# Anomalous absorption in the two-beam case: how a 220 rocking curve responds

**Question.** A plate of a model silicon crystal is rocked through the 220 Bragg position in an electron beam. Predict, first by reasoning and then by calculation, how the transmission, the fringe contrast and the bright-field asymmetry respond when

- (a) the crystal is cooled from 300 K to 100 K;
- (b) the thickness is doubled;
- (c) the beam energy is raised from 200 keV to 300 keV;
- (d) a spatially uniform loss is added;
- (e) the absorption is moved from the atom planes to midway between them.

## 1. Premises and conventions

- Plane waves are $e^{2\pi i\mathbf k\cdot\mathbf r}$. The electron has wavenumber $K=1/\lambda$ and speed $v$.
- The plate fills $0\le z\le t$. The reflecting atom planes $x=md$ ($m$ integer) are normal to its surface, and $g=1/d$.
- Angles are small and backscattering is dropped. The envelope $\psi$ of the wave then obeys

$$\frac{\partial\psi}{\partial z}=\frac{i}{4\pi K}\frac{\partial^2\psi}{\partial x^2}+i\sigma\,(V+iV')\,\psi,\qquad \sigma=\frac{e}{\hbar v}.$$

- $V(x)$ is the electrostatic potential averaged over $y$ and $z$. The imaginary part $V'(x)\ge0$ removes electrons from the Bragg beams, and they do not return.
- Both parts are even in $x$: $V=V_0+2V_g\cos2\pi gx+\dots$, and likewise $V'$. The extinction distance and the two absorption lengths are defined by

$$\frac{\pi}{\xi_g}=\sigma V_g,\qquad \frac{\pi}{\xi_0'}=\sigma V_0',\qquad \frac{\pi}{\xi_g'}=\sigma V_g'.$$

- $\xi_g>0$. Except in (e), $\xi_g'>0$ too: the absorption is concentrated on the atom planes.
- Two beams are kept, $\psi=e^{-2\pi iK\theta x}\,(\phi_0+\phi_g e^{2\pi igx})$, with $\theta$ the angle between the incident beam and the planes. At the entrance face $\phi_0=1$ and $\phi_g=0$.

The $x$ derivative gives the two beams the phase rates $-\pi K\theta^2$ and $-\pi(g-K\theta)^2/K$. The second minus the first is $2\pi s$, with

$$s=g\,(\theta-\theta_B),\qquad \theta_B=\frac{g}{2K}.$$

Define $w=s\xi_g$ and $W=\sqrt{1+w^2}$. Thus $w>0$ means a tilt beyond the Bragg angle.

## 2. Intensities

Put $\tau=\pi z/\xi_g$, $\epsilon_0=\xi_g/\xi_0'$, $\epsilon=\xi_g/\xi_g'$ and $q=1+i\epsilon$. After a phase common to both beams is removed,

$$\frac{d}{d\tau}\begin{pmatrix}\phi_0\\ \phi_g\end{pmatrix}=i\,\big[(w+i\epsilon_0)\mathbb 1+N\big]\begin{pmatrix}\phi_0\\ \phi_g\end{pmatrix},\qquad N=\begin{pmatrix}-w&q\\ q&w\end{pmatrix}.\tag{1}$$

Since $N^2=Q^2\,\mathbb 1$ with $Q^2=w^2+q^2$, we have $e^{iN\tau}=\cos Q\tau+i(N/Q)\sin Q\tau$. Its first column gives

$$\phi_0=e^{(iw-\epsilon_0)\tau}\Big[\cos Q\tau-\frac{iw}{Q}\sin Q\tau\Big],\qquad \phi_g=e^{(iw-\epsilon_0)\tau}\,\frac{iq}{Q}\sin Q\tau.\tag{2}$$

Now take a weak imaginary potential and expand:

$$Q=W+\frac{i\epsilon}{W}-\frac{\epsilon^2w^2}{2W^3}+\dots$$

With the premises $|\epsilon|\ll1$ and $\epsilon^2\tau\ll1$, terms of order $\epsilon^2$ are dropped. At the exit face $2Q\tau=p+i\alpha$, and the common damping of the intensities is $A$, where

$$p=\frac{2\pi tW}{\xi_g},\qquad \alpha=\frac{2\pi t}{\xi_g'W},\qquad A=e^{-2\pi t/\xi_0'}.$$

Use $2|\sin Q\tau|^2=\cosh\alpha-\cos p$ and $|q/Q|^2=1/W^2$. The **dark-field** intensity $I_g=|\phi_g|^2$ is

$$\boxed{I_g=\frac{e^{-2\pi t/\xi_0'}}{2(1+w^2)}\left[\cosh\frac{2\pi t}{\xi_g'\sqrt{1+w^2}}-\cos\frac{2\pi t\sqrt{1+w^2}}{\xi_g}\right]}\tag{3}$$

For $\phi_0$ use also $2|\cos Q\tau|^2=\cosh\alpha+\cos p$, $\;2\sin Q\tau\,(\cos Q\tau)^*=\sin p+i\sinh\alpha$ and $1/Q=(1-i\alpha/p)/W$. The **bright-field** intensity $I_0=|\phi_0|^2$ is

$$I_0=\frac{A}{2W^2}\Big[(1+2w^2)\cosh\alpha+\cos p+2wW\Big(\sinh\alpha-\frac{\alpha}{p}\sin p\Big)\Big].\tag{4}$$

Equation (3) depends on $w$ through $w^2$: the dark-field curve is symmetric. The last term of (4) is odd in $w$: the bright-field curve is asymmetric. For $\alpha>0$ we have $\sinh\alpha>\alpha>(\alpha/p)\sin p$, so the side $w>0$ is the brighter one.

## 3. Which Bloch wave survives

For $\epsilon=0$ the eigenvalues of $N$ are $\pm W$, with eigenvectors $(1,\,w\pm W)$. These two Bloch waves have normalised densities $D_\pm$, and the incident beam excites them with weights $f_\pm$:

$$D_\pm(x)=1\pm\frac{\cos2\pi gx}{W},\qquad f_\pm=\frac12\Big(1\mp\frac wW\Big).$$

At $w=0$, $D_+=2\cos^2\pi gx$ peaks on the atom planes and $D_-=2\sin^2\pi gx$ has its nodes there.

In first-order perturbation theory the intensity of each wave decays at the rate given by the average of $2\sigma V'D_\pm$ over one period:

$$\mu_\pm=2\pi\Big(\frac1{\xi_0'}\pm\frac1{W\xi_g'}\Big),\qquad e^{-\mu_\pm t}=A\,e^{\mp\alpha}.\tag{5}$$

- Since $\mu_-<\mu_+$, the wave with nodes on the atom planes survives. This splitting of the decay rates is the anomalous absorption.
- For $w>0$ the surviving wave has the larger weight, and for $w<0$ the smaller. Hence the bright-field asymmetry.
- The two waves enter $\phi_g$ with coefficients $\pm1/(2W)$, even in $w$. Hence the dark-field symmetry.

## 4. Three measures of the curve

Adding (3) and (4) gives the total Bragg intensity

$$S(w)=A\Big[\cosh\alpha+\frac wW\Big(\sinh\alpha-\frac\alpha p\sin p\Big)\Big].$$

Write $\alpha_0=2\pi t/\xi_g'$ for $\alpha$ at $w=0$.

**Transmission** at the Bragg position:

$$S_0=A\cosh\alpha_0=\tfrac12\big(e^{-\mu_+t}+e^{-\mu_-t}\big).\tag{6}$$

**Fringe contrast.** At $w=0$ the thickness fringes of $I_g$ run between the envelopes $\tfrac12A(\cosh\alpha_0\pm1)$. The difference of these divided by their sum is

$$C=\frac1{\cosh\alpha_0}.\tag{7}$$

**Asymmetry:**

$$\eta=\frac{I_0(w)-I_0(-w)}{S(w)+S(-w)}=\frac wW\,\frac{\sinh\alpha-(\alpha/p)\sin p}{\cosh\alpha}.\tag{8}$$

This differs from $(w/W)\tanh\alpha$ by a fraction of at most $1/p$. The predictions below use the $\tanh$ form and the calculations use (8), both at $w=1$.

## 5. A model for the three lengths

**Structure.** In the diamond structure with cube edge $a$ the atom density is $n=8/a^3$. For each atom, with fractional coordinates $(X,Y,Z)$, the number $2X+2Y$ is an integer. All atoms therefore lie on the 220 planes, with $d=a/\sqrt8$, and scatter in phase. Write $G=2\pi g$.

**Atoms.** An atom shifts the phase of an electron passing at distance $\rho$ by $\chi=\chi_0e^{-\rho^2/2b^2}$. This phase is $\sigma$ times the line integral of the atomic potential, so $\chi_0\propto1/v$.

**Vibrations.** The atoms are displaced independently, with a Gaussian distribution of variance $u^2$ along each axis. The Bragg beams are the wave averaged over displacements. The cumulant expansion of the averaged phase factor is cut after second order:

$$\langle e^{i\chi}\rangle=\exp\big(i\langle\chi\rangle-\tfrac12\operatorname{Var}\chi\big).$$

So $\pi/\xi_g$ is $n$ times the two-dimensional Fourier transform of $\langle\chi\rangle$ at $G$. Likewise $\pi/\xi_g'$ and $\pi/\xi_0'$ are $n$ times that of $\tfrac12\operatorname{Var}\chi=\tfrac12(\langle\chi^2\rangle-\langle\chi\rangle^2)$, at $G$ and at $0$.

With $B^2=b^2+u^2$, convolution of the Gaussians gives

$$\langle\chi\rangle=\chi_0\frac{b^2}{B^2}\,e^{-\rho^2/2B^2},\qquad \langle\chi^2\rangle=\chi_0^2\,\frac{b^2}{b^2+2u^2}\,e^{-\rho^2/(b^2+2u^2)}.$$

The transform of $e^{-\rho^2/L^2}$ is $\pi L^2e^{-G^2L^2/4}$. Hence

$$\frac1{\xi_g}=2n\chi_0b^2e^{-G^2B^2/2},\qquad \frac1{\xi_0'}=\frac{n\chi_0^2b^2}{2}\,\frac{u^2}{B^2},\tag{9}$$

$$\frac1{\xi_g'}=\frac{n\chi_0^2b^2}{2}\,e^{-G^2B^2/4}\Big(e^{-G^2u^2/4}-\frac{b^2}{B^2}\Big).\tag{10}$$

To first order in $u^2$, with $y=G^2b^2/4$,

$$\frac1{\xi_0'}\approx\frac{n\chi_0^2u^2}{2},\qquad \frac1{\xi_g'}\approx\frac{(1-y)\,e^{-y}}{\xi_0'}.\tag{11}$$

In this order both absorption rates are proportional to $u^2$.

**Temperature.** A mode of frequency $\omega$ gives an atom of mass $M$ the variance $(\hbar/2M\omega)\coth(\hbar\omega/2k_BT)$. Average this over a Debye spectrum $3\omega^2/\omega_D^3$, with $\hbar\omega_D=k_B\Theta$ and $\nu=\omega/\omega_D$:

$$u^2=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1\nu\coth\frac{\nu\Theta}{2T}\,d\nu.\tag{12}$$

## 6. Reference state

- Given: $T$ = 300 K, beam energy 200 keV, $t$ = 400 nm, $M$ = 28.085 amu.
- Debye temperature of silicon: $\Theta$ = 645 K (compiled value, Råsander 2015).
- Assumed: $a$ = 0.54 nm, $b$ = 0.015 nm, and $\chi_0$ = 0.5 at the reference energy. All results below belong to this model crystal.

Relativistic kinematics gives $\lambda$ = 0.00251 nm, so $\theta_B$ = 0.00657 rad. From (12), $u^2$ = 4.20 × 10⁻⁵ nm², which is 0.186 times $b^2$. Equations (9) and (10) give $\xi_g$ = 101 nm, $\xi_0'$ = 4450 nm and $\xi_g'$ = 5160 nm.

The premises of section 2 hold: $\epsilon$ = 0.0196 and $\epsilon^2\tau$ = 0.0048. The point $w=1$ lies 0.00189 rad beyond the Bragg angle, and there $p$ = 35.2.

At $w=0$ the two Bloch waves decay over $1/\mu_+$ = 380 nm and $1/\mu_-$ = 5190 nm. The three measures are $S_0$ = 0.638, $C$ = 0.892 and $\eta$ = 0.238.

The bright field is stronger beyond the Bragg angle than before it, with $I_0$ = 0.479 at $w=1$ against 0.191 at $w=-1$, while the dark field is symmetric about $w=0$. The curves are (3), (4) and their sum over the central part of the rocking curve, for the reference state (300 K, 200 keV, $t$ = 400 nm). The fringes of the two beams nearly cancel in the total $S$, which is higher on the side $w>0$, where the surviving Bloch wave has the larger weight.

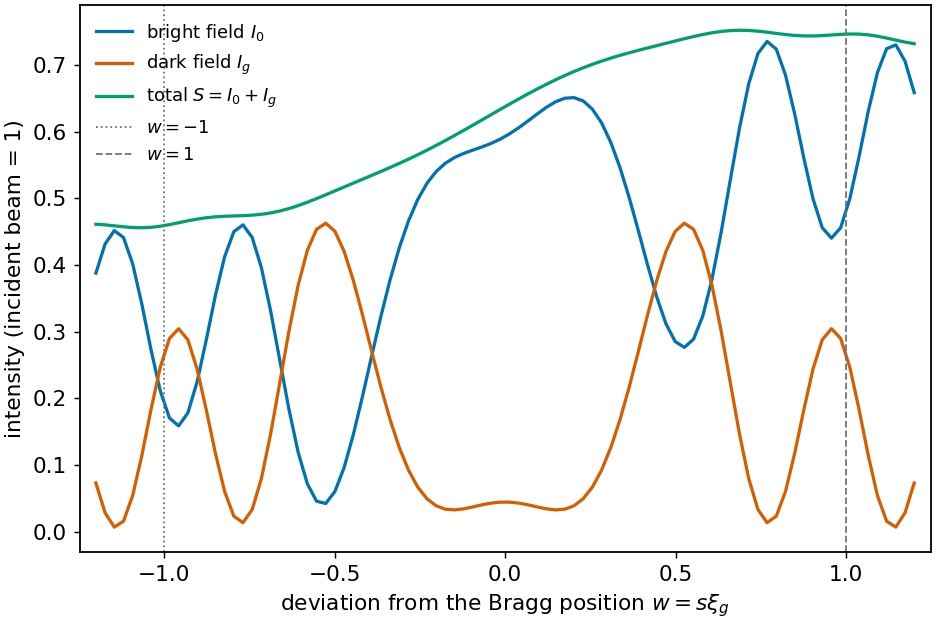

## 7. Responses

### (a) Cooling to 100 K

*Reasoning.* Cooling lowers $u^2$ by a factor $r$. The zero-point motion remains, so $r$ exceeds the temperature ratio $1/3$; (12) gives $r$ = 0.554. By (11) both rates $\mu_\pm$, and $\alpha$ with them, shrink by about $r$. Transmission and contrast rise, and the asymmetry falls. The estimates are

- $S_0\approx A^r\cosh r\alpha_0$ = 0.758;
- $C\approx1/\cosh r\alpha_0$ = 0.965;
- $\eta$ multiplied by about $r$, taking $\tanh\alpha\approx\alpha$.

By (9), $\xi_g$ shortens by the factor $e^{-G^2|\Delta u^2|/2}$ = 0.990, so the fringes shift as well.

*Calculation.* $S_0$ = 0.745 and $C$ = 0.958, and $\eta$ is multiplied by 0.621. The drop in $\eta$ is smaller than estimated. The full form (10) multiplies $1/\xi_g'$ by 0.602 in place of $r$, and the curvature of $\tanh$ raises this factor to 0.617. The $\sin p$ term supplies the rest. At $w=0$ the fringe phase $p$ grows by 0.253 rad.

The rocking curves from (3) and (4):

| $w$ | $-2$ | $-1$ | $0$ | $1$ | $2$ |
|---|---|---|---|---|---|
| $I_0$, 300 K | 0.444 | 0.191 | 0.593 | 0.479 | 0.670 |
| $I_0$, 100 K | 0.630 | 0.337 | 0.730 | 0.553 | 0.799 |
| $I_g$, 300 K | 0.025 | 0.268 | 0.045 | 0.268 | 0.025 |
| $I_g$, 100 K | 0.006 | 0.285 | 0.016 | 0.285 | 0.006 |

At $T=0$, (12) gives $u^2=3\hbar^2/(4Mk_B\Theta)$. Further cooling can therefore lower $u^2$ by at most 14 % of its value at 100 K.

### (b) Doubling the thickness

*Reasoning.* The three lengths stay fixed, so $A\to A^2$ and $\alpha\to2\alpha$. A single decay rate would square the transmission. Here the first half of the plate has already enriched the beam in the surviving wave, so the second half absorbs a smaller fraction. From (6) and (7),

$$S_0\to S_0^2\,(1+\tanh^2\alpha_0),\qquad C\to\frac{C^2}{2-C^2}.$$

The contrast falls because the two interfering waves become more unequal. The asymmetry grows, but by less than a factor 2: the $\tanh$ form predicts $2/(1+\tanh^2\alpha)$ = 1.80.

*Calculation.* $S_0$ = 0.490, against 0.406 for simple squaring, and $C$ = 0.661. The asymmetry is multiplied by 1.75. At $w=0$ the share $1/(1+e^{-2\alpha_0})$ of the surviving wave in the exit intensity rises from 0.726 to 0.875.

### (c) Raising the energy to 300 keV

*Reasoning.* The speed rises by the factor 1.12. In (9) and (10), $1/\xi_g$ is linear in $\chi_0$ and the absorption rates are quadratic. Thus $\xi_g\propto v$, while $\xi_0'$ and $\xi_g'$ go as $v^2$. For absorption the plate acts as if it were thinner by the factor 0.802. Transmission and contrast rise, and $\eta$ should be multiplied by about this factor. The angular scale $1/(g\xi_g)$ of the curve shrinks as $1/v$.

*Calculation.* $S_0$ = 0.685 and $C$ = 0.928, and $\eta$ is multiplied by 0.798. The point $w=1$ now lies 0.00169 rad beyond the Bragg angle.

### (d) Adding a uniform loss

*Reasoning.* A constant added to $V'$ changes $V_0'$ and leaves $V_g'$ alone. Both Bloch waves lose at the same extra rate. With $1/\xi_0'\to1/\xi_0'+1/\xi_u$, both curves are multiplied by $e^{-2\pi t/\xi_u}$. Since $A$ cancels from (7) and (8), $C$ and $\eta$ do not change.

*Calculation.* For an assumed $\xi_u$ = 2000 nm the factor is 0.285, and $S_0$ = 0.181.

### (e) Moving the absorption between the planes

*Reasoning.* Shifting $V'$ by $d/2$ keeps $V_0'$ and reverses $V_g'$, so $\alpha\to-\alpha$. The rates (5) are exchanged, and the wave that peaks on the atom planes survives. Equations (3), (6) and (7) are even in $\alpha$, so the dark-field curve cannot tell which wave survives. In (4) the odd term changes sign, and the bright-field curve is mirrored about $w=0$.

*Calculation.* $I_0$ at $w=1$ goes from 0.479 to 0.191, while $I_g$ stays at 0.268. The asymmetry becomes $\eta$ = −0.238.

### Summary

| Case | $\xi_g$ (nm) | $\xi_0'$ (nm) | $\xi_g'$ (nm) | $S_0$ | $C$ | $\eta$ |
|---|---|---|---|---|---|---|
| reference | 101 | 4450 | 5160 | 0.638 | 0.892 | 0.238 |
| (a) colder | 100 | 7480 | 8570 | 0.745 | 0.958 | 0.148 |
| (b) thicker | 101 | 4450 | 5160 | 0.490 | 0.661 | 0.417 |
| (c) faster | 113 | 5550 | 6430 | 0.685 | 0.928 | 0.190 |
| (d) uniform loss | 101 | 1380 | 5160 | 0.181 | 0.892 | 0.238 |
| (e) shifted absorption | 101 | 4450 | −5160 | 0.638 | 0.892 | −0.238 |